\section*{How do I get the flow index and consistency of a melt from imprint gaps?}

\subsection*{Question}

I am working on an exercise about hot embossing of polycarbonate. A long, flat stamp strip of half width $a=0.05\,\mathrm{mm}$ presses on a melt film under a constant force per unit strip length $F=500\,\mathrm{N/m}$. The melt is modelled by
\begin{equation}
\text{shear stress}=K\,(\text{shear rate})^n ,
\end{equation}
with unknown $n$ and $K$. The gap $h$ between strip and substrate is read at four times. The readings were made for the exercise and rounded as data are:

\begin{center}
\begin{tabular}{lcc}
reading & $t$ (s) & $h$ (nm)\\
\hline
1 & 0 & 2000\\
2 & 10 & 1004\\
3 & 100 & 393\\
check & 30 & 659
\end{tabular}
\end{center}

Each gap has an independent standard uncertainty of $5\,\mathrm{nm}$. The standard uncertainties of $F$ and $a$ are $2\%$ and $1\%$, also independent. The times count as exact. How do I find $n$ and $K$ from readings 1 to 3, how do the errors carry through, and does the check reading agree?

\subsection*{Answer}

Derive the closing law first. Two ratios of gaps then fix $n$, and the absolute closing rate fixes $K$.

\textbf{Premises.} The melt is incompressible and isothermal, fills the gap, and sticks to both walls. The gap is thin ($h\ll a$), inertia is neglected, and the pressure $p$ is measured from its value at the strip edges. The load is carried by this pressure. Let $x$ run across the strip from its centre, $z$ across the gap from its midplane, and let $V=-dh/dt>0$.

\textbf{Flow in the gap.} For $x>0$ put $G=-dp/dx$. The force balance gives a shear stress of magnitude $G|z|$, so for $z>0$ we have $K(-du/dz)^n=Gz$. With $u=0$ at $z=h/2$,
\begin{equation}
u=\frac{n}{n+1}\left(\frac{G}{K}\right)^{1/n}
\left[\left(\frac h2\right)^{(n+1)/n}-|z|^{(n+1)/n}\right].
\end{equation}
Integration over the gap gives the flow per unit strip length. By volume conservation it equals $Vx$:
\begin{equation}
Vx=\frac{2n}{2n+1}\left(\frac{G}{K}\right)^{1/n}
\left(\frac h2\right)^{(2n+1)/n}.
\end{equation}
Solving for $G$,
\begin{equation}
G=K\left[\frac{(2n+1)Vx}{2n}\right]^n\left(\frac2h\right)^{2n+1}.
\end{equation}
Since $p(a)=0$, integration by parts turns the load $F=2\int_0^a p\,dx$ into $2\int_0^a xG\,dx$. Hence
\begin{equation}
F=\frac{2Ka^{n+2}}{n+2}\left[\frac{(2n+1)V}{2n}\right]^n
\left(\frac2h\right)^{2n+1}.
\label{force}
\end{equation}

\textbf{Closing at constant load.} Write $s=1+1/n$. At fixed $F$, equation \eqref{force} says $V\propto h^{s+1}$. With $V_1$ the speed at $h_1$, integration from $t=0$ gives
\begin{equation}
\left(\frac{h_1}{h}\right)^s-1=\frac{sV_1t}{h_1}.
\label{closing}
\end{equation}
At late times $h\propto t^{-1/s}=t^{-n/(n+1)}$. Equation \eqref{closing} also holds before that limit, so all three readings can be used as they stand.

\textbf{Finding $n$.} Let $X_i=h_1/h_i$. Dividing \eqref{closing} for reading 3 by the same equation for reading 2 removes $V_1$:
\begin{equation}
\frac{X_3^s-1}{X_2^s-1}=\frac{t_3}{t_2}.
\label{ratio}
\end{equation}
To see that the root is unique, define
\begin{equation}
L_i=\ln X_i,\qquad w_i=\frac{X_i^s}{X_i^s-1},\qquad D=w_3L_3-w_2L_2 .
\end{equation}
$D$ is the $s$-derivative of the logarithm of the left side of \eqref{ratio}. With $y=sL$, each term is $wL=s^{-1}y/(1-e^{-y})$. This increases with $y$, because $1-(1+y)e^{-y}>0$ for $y>0$. As $L_3>L_2>0$, we get $D>0$, and the left side of \eqref{ratio} rises with $s$ without bound. At $s=1$ it is $4.12$, below the required $10$. So there is one root, and it has $s>1$:
\begin{equation}
s=2.225,\qquad n=\frac1{s-1}=0.817.
\end{equation}

\textbf{Finding $K$.} The unit of $K$ depends on $n$, so I use $\kappa=K(1\,\mathrm{s^{-1}})^n$, the shear stress at a shear rate of $1\,\mathrm{s^{-1}}$. Take $V_1$ from \eqref{closing} at reading 2, insert it in \eqref{force} at $h_1$, and use $ns=n+1$:
\begin{equation}
\kappa=\frac{(n+2)F}{2a}\left(\frac{h_1}{2a}\right)^{n+1}Q^n,
\qquad
Q=\frac{(n+1)\,t_2/(1\,\mathrm{s})}{(2n+1)(X_2^s-1)} .
\label{kappa}
\end{equation}
The data give $\kappa=19.5\,\mathrm{kPa}$.

\textbf{Errors in $n$.} Let $\epsilon_i=\delta h_i/h_i$. Differentiating the logarithm of \eqref{ratio} gives
\begin{equation}
D\,\delta s+s\left[w_3(\epsilon_1-\epsilon_3)-w_2(\epsilon_1-\epsilon_2)\right]=0 .
\end{equation}
Since $\delta n=-n^2\delta s$ and $n^2s=n(n+1)$, we have $\delta n=\sum_i g_i\epsilon_i$ with
\begin{equation}
(g_1,g_2,g_3)=\frac{n(n+1)}{D}\,(w_3-w_2,\;w_2,\;-w_3).
\end{equation}
The coefficients sum to zero, so a common scale error in the three gaps leaves $n$ unchanged to first order. Here they are $-0.46$, $2.39$ and $-1.92$. With $\sigma_i$ the standard uncertainty of $h_i$ divided by $h_i$,
\begin{equation}
\sigma_n=\Big(\sum_i g_i^2\sigma_i^2\Big)^{1/2}=0.027.
\end{equation}
The thinnest gap contributes most: the same error in nanometres is a larger fraction of it.

\textbf{Errors in $K$.} In \eqref{kappa} the gaps act directly and also through $n$. Collecting both effects,
\begin{equation}
\delta\ln\kappa=B\,\delta n+(n+1)\left[(1-w_2)\epsilon_1+w_2\epsilon_2\right]
+\frac{\delta F}{F}-(n+2)\frac{\delta a}{a},
\end{equation}
\begin{equation}
B=\frac1{n+2}+\ln\frac{h_1Q}{2a}-\frac{n}{(n+1)(2n+1)}+\frac{w_2L_2}{n}=-2.01.
\end{equation}
Insert $\delta n=\sum_i g_i\epsilon_i$ before squaring, because the same gap errors enter both parts. The coefficients of $\epsilon_1,\epsilon_2,\epsilon_3$ become
\begin{equation}
b_1=Bg_1+(n+1)(1-w_2),\quad b_2=Bg_2+(n+1)w_2,\quad b_3=Bg_3 .
\end{equation}
With $u_F$ and $u_a$ the relative uncertainties of $F$ and $a$,
\begin{equation}
\sigma_{\ln\kappa}^2=\sum_i b_i^2\sigma_i^2+u_F^2+(n+2)^2u_a^2,
\qquad \sigma_{\ln\kappa}=0.061.
\end{equation}
The correlation coefficient of $n$ and $\ln\kappa$ is
\begin{equation}
\rho=\frac{\sum_i g_ib_i\sigma_i^2}{\sigma_n\,\sigma_{\ln\kappa}}=-0.81.
\end{equation}
It is negative: gap errors that raise the inferred $n$ tend to lower the inferred $\kappa$. A prediction that uses both parameters must keep this term.

\textbf{Check reading.} Eliminating $V_1$ from \eqref{closing} with reading 2 gives
\begin{equation}
h(t)=h_1\left[1+(X_2^s-1)\frac{t}{t_2}\right]^{-1/s}.
\end{equation}
At $t=30\,\mathrm{s}$ this is $657\,\mathrm{nm}$, against the reading of $659\,\mathrm{nm}$. The difference is smaller than the standard uncertainty of one reading, so the check agrees with the model.

The check reading falls on the full closing law, which passes through readings 2 and 3 by construction, while the late-time power law lies too high at first and merges with the full law later. Both curves give the gap against time at constant load, with $h_1=2000\,\mathrm{nm}$ and the fitted $n=0.817$ held fixed; the power law leaves out the 1 in the bracket of $h(t)$.

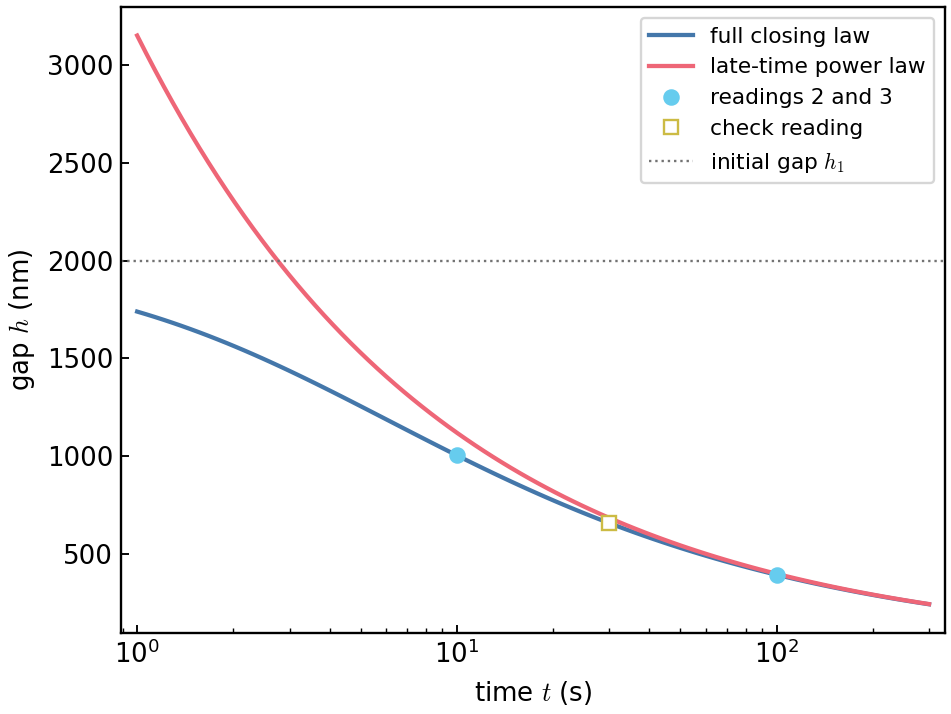

\textbf{Result for the model melt}, with standard uncertainties to first order in the data errors:
\begin{equation}
n=0.82\pm 0.03,\qquad
K=(19.5\pm 1.2)\,\mathrm{kPa\,s}^{n}.
\end{equation}
The late-time law for this melt is $h\propto t^{-n/(n+1)}$ with $n/(n+1)=0.45$.